For $y=f(x)$ with $x\sim N(\mu,S)$, let $f$, $g$ and the symmetric matrix $H$ be the value, gradient and Hessian at $\mu$, and let $z=x-\mu$. The quadratic model

$$y=f+g^{T}z+\tfrac12 z^{T}Hz$$

has

$$E[y]=f+\tfrac12\operatorname{tr}(HS),\qquad \operatorname{Var}[y]=g^{T}Sg+\tfrac12\operatorname{tr}(HSHS).$$

The comments below derive both lines and then run them backwards, from growth-per-cycle statistics of atomic layer deposition (ALD) to the response curve.

**Beside "E[y]": where the trace comes from.** Since $E[z_iz_j]=S_{ij}$, the quadratic term averages to $\tfrac12\sum_{ij}H_{ij}S_{ji}=\tfrac12\operatorname{tr}(HS)$. The linear term averages to zero.

**Beside "Var[y]": why there is no cross term.** The covariance of the linear and quadratic parts is $\tfrac12\sum g_iH_{jk}E[z_iz_jz_k]$. The density is even in $z$ and the product is odd, so it vanishes.

**Beside the factor ½: two pairings out of three.** For Gaussian $z$, Isserlis' theorem gives

$$E[z_iz_jz_kz_l]=S_{ij}S_{kl}+S_{ik}S_{jl}+S_{il}S_{jk}.$$

The first pairing is removed by the squared mean. With $H$ symmetric, each of the other two contributes $\tfrac14\operatorname{tr}(HSHS)$ to the variance.

**Beside "quadratic model": a missing term of the same order.** Take one input of standard deviation $s$ and a cubic $f$ with derivatives $f_1,f_2,f_3$ at the mean. Then

$$\operatorname{Var}[y]=f_1^2s^2+\left(\tfrac12f_2^2+f_1f_3\right)s^4+\tfrac{5}{12}f_3^2s^6 .$$

Small $s$ does not justify keeping $\tfrac12f_2^2s^4$ while dropping $f_1f_3s^4$. The premise $f_3=0$ does, and it is adopted from here on.

**Beside "ALD window": the problem.** In a model ALD process, the temperature of each run is drawn independently from a Gaussian of known standard deviation $s$. Its mean is a reference setpoint plus a known shift. Other inputs are fixed, thickness readings add no noise, and growth per cycle is quadratic in temperature. Each campaign has 400 runs. These data were made for the exercise:

| Campaign | Shift (K) | $s$ (K) | Mean growth (Å/cycle) | Standard deviation (Å/cycle) |
|---|---|---|---|---|
| A | 0 | 5 | 0.9742 | 0.0216 |
| B | 0 | 20 | 0.9046 | 0.1362 |
| C | 10 | 5 | 0.9949 | 0.0072 |

Sample variances use the divisor $n-1$. Find the growth $y_0$, slope $g$ and curvature $h$ at the reference setpoint, and the distance $d$ from there to the window centre, defined as the maximum of the curve.

**Beside the mean formula: it measures curvature.** Write $M$ and $V$ for the sample mean and variance of a campaign, and $D=s_B^2-s_A^2$. Campaigns A and B share $y_0$, $g$ and $h$, so subtracting their means gives

$$h=\frac{2(M_B-M_A)}{D},\qquad y_0=M_A-\tfrac12hs_A^2 .$$

Hence $h$ = −3.71 × 10⁻⁴ Å/(cycle K²) and $y_0$ = 0.9788 Å/cycle. The negative $h$ confirms a maximum.

**Beside the variance formula: it measures the size of the slope.** With one input, $V_A=g^2s_A^2+\tfrac12h^2s_A^4$, so

$$|g|=\sqrt{\frac{V_A}{s_A^2}-\tfrac12h^2s_A^2} .$$

This gives 0.00412 Å/(cycle K). Omitting the curvature term would give 0.00432 Å/(cycle K).

**Beside $g^{T}Sg$: the sign is lost.** Replacing $g$ by $-g$ is undone by replacing $z$ by $-z$, which leaves the Gaussian unchanged. The whole distribution of $y$ is therefore the same for both signs, and no statistic of growth in A and B can choose between them. Campaign C can. With $\Delta$ its shift,

$$w=M_C-M_A-\tfrac12h\Delta^2$$

estimates $g\Delta$. Inserting $h$ and setting $c=\Delta^2/D$ gives $w=M_C-(1-c)M_A-cM_B$, whose standard error is

$$\sqrt{\frac{V_C+(1-c)^2V_A+c^2V_B}{n}} .$$

The result is $w$ = 0.0393 Å/cycle with standard error 0.0020 Å/cycle. It is positive by more than 10 standard errors, so $g>0$ is adopted. Setting the derivative $g+hd$ to zero yields $d=-g/h$ = 11.1 K: the inferred centre lies above the reference setpoint.

**Beside "sample variance": its error is not the Gaussian one.** Although temperature is Gaussian, growth is not. Put $a=gs$, $b=\tfrac12hs^2$ and $z=s\xi$. Completing the square in the Gaussian integral gives, for $2bt<1$,

$$\ln E\!\left[e^{t(a\xi+b\xi^2)}\right]=-\tfrac12\ln(1-2bt)+\frac{a^2t^2}{2(1-2bt)} .$$

The third and fourth derivatives at $t=0$ are the cumulants

$$\kappa_3=3g^2hs^4+h^3s^6,\qquad \kappa_4=12g^2h^2s^6+3h^4s^8 .$$

For independent draws, the standard sampling identities are

$$\operatorname{Var}[V]=\frac{\kappa_4}{n}+\frac{2\kappa_2^2}{n-1},\qquad \operatorname{Cov}[M,V]=\frac{\kappa_3}{n},$$

where $\kappa_2$ is the variance of $y$, estimated by $V$. In campaign A the $\kappa_4$ term supplies 51 % of $\operatorname{Var}[V_A]$.

**Beside "inferred": how data errors carry through.** To first order in the data errors,

$$\delta h=\frac{2(\delta M_B-\delta M_A)}{D},\qquad \delta g=\frac{\delta V_A-hs_A^4\,\delta h}{2gs_A^2},\qquad \delta d=-\frac{\delta g}{h}+\frac{g\,\delta h}{h^2}.$$

Both $\delta g$ and $\delta d$ have the form $\alpha\,\delta V_A+\beta\,\delta h$, with

$$\alpha_g=\frac1{2gs_A^2},\quad \beta_g=-\frac{hs_A^2}{2g},\quad \alpha_d=-\frac1{2ghs_A^2},\quad \beta_d=\frac g{h^2}+\frac{s_A^2}{2g}.$$

$V_A$ and $h$ are correlated because both use campaign A, where $\kappa_3\neq0$. Each squared standard error is therefore

$$\alpha^2\operatorname{Var}[V_A]+\beta^2\operatorname{Var}[h]+2\alpha\beta\operatorname{Cov}[V_A,h],$$

$$\operatorname{Var}[h]=\frac{4(V_A+V_B)}{nD^2},\qquad \operatorname{Cov}[V_A,h]=-\frac{2\kappa_{3,A}}{nD}.$$

For the growth at the setpoint, $y_0=(s_B^2M_A-s_A^2M_B)/D$, so its squared standard error is $(s_B^4V_A+s_A^4V_B)/(nD^2)$.

The estimates and their standard errors are:

- $y_0$: 0.9788 ± 0.0012 Å/cycle
- $g$: 0.00412 ± 2.4 × 10⁻⁴ Å/(cycle K)
- $h$: −3.71 × 10⁻⁴ ± 3.7 × 10⁻⁵ Å/(cycle K²)
- $d$: 11.1 ± 1.4 K

Rounding moves each tabulated growth value by at most 0.00005 Å/cycle. This is less than a tenth of the standard error of $M_A$, of $M_B$ and of the standard deviation in A, and is left out of the errors above.

**Beside the unused entry: a test of the variance formula.** The standard deviation of B entered the error estimates but not the estimates of $y_0$, $g$ and $h$. The inferred parameters predict

$$\sqrt{g^2s_B^2+\tfrac12h^2s_B^4}$$

= 0.133 Å/cycle, against the tabulated 0.1362 Å/cycle. The difference is smaller than the sampling standard error of that entry, 0.012 Å/cycle, obtained from $\operatorname{Var}[V_B]$ at the inferred parameters through $\delta\sqrt V=\delta V/(2\sqrt V)$. The slope term alone would predict 0.0823 Å/cycle.

The temperature standard deviation $s$ is varied at the reference setpoint, with $g$ = 0.00412 Å/(cycle K) and $h$ = −3.71 × 10⁻⁴ Å/(cycle K²) held fixed, and the predicted standard deviation of growth is plotted with its slope and curvature terms. The two terms are equal at $s=\sqrt2\,d$ = 15.7 K, between the campaigns: the slope dominates in A and the curvature in B. The full curve passes through A by construction and close to B, whose standard deviation was not used to infer $g$ and $h$.

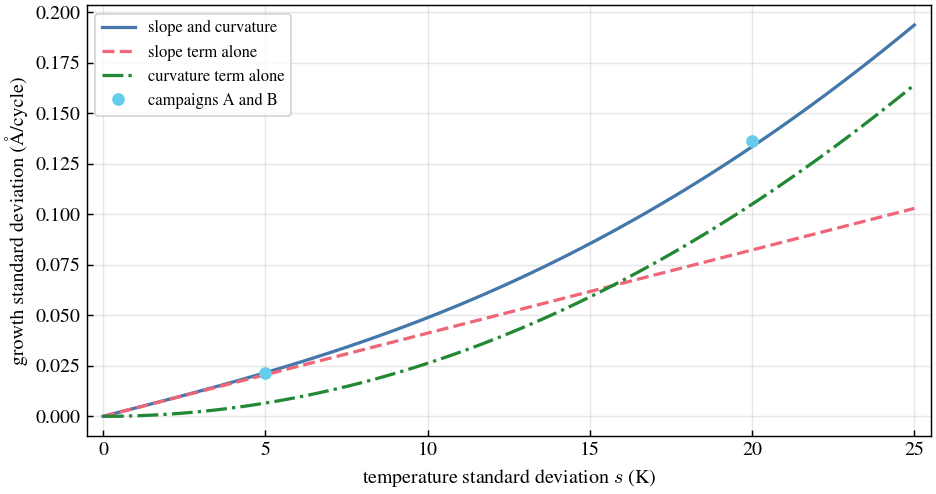

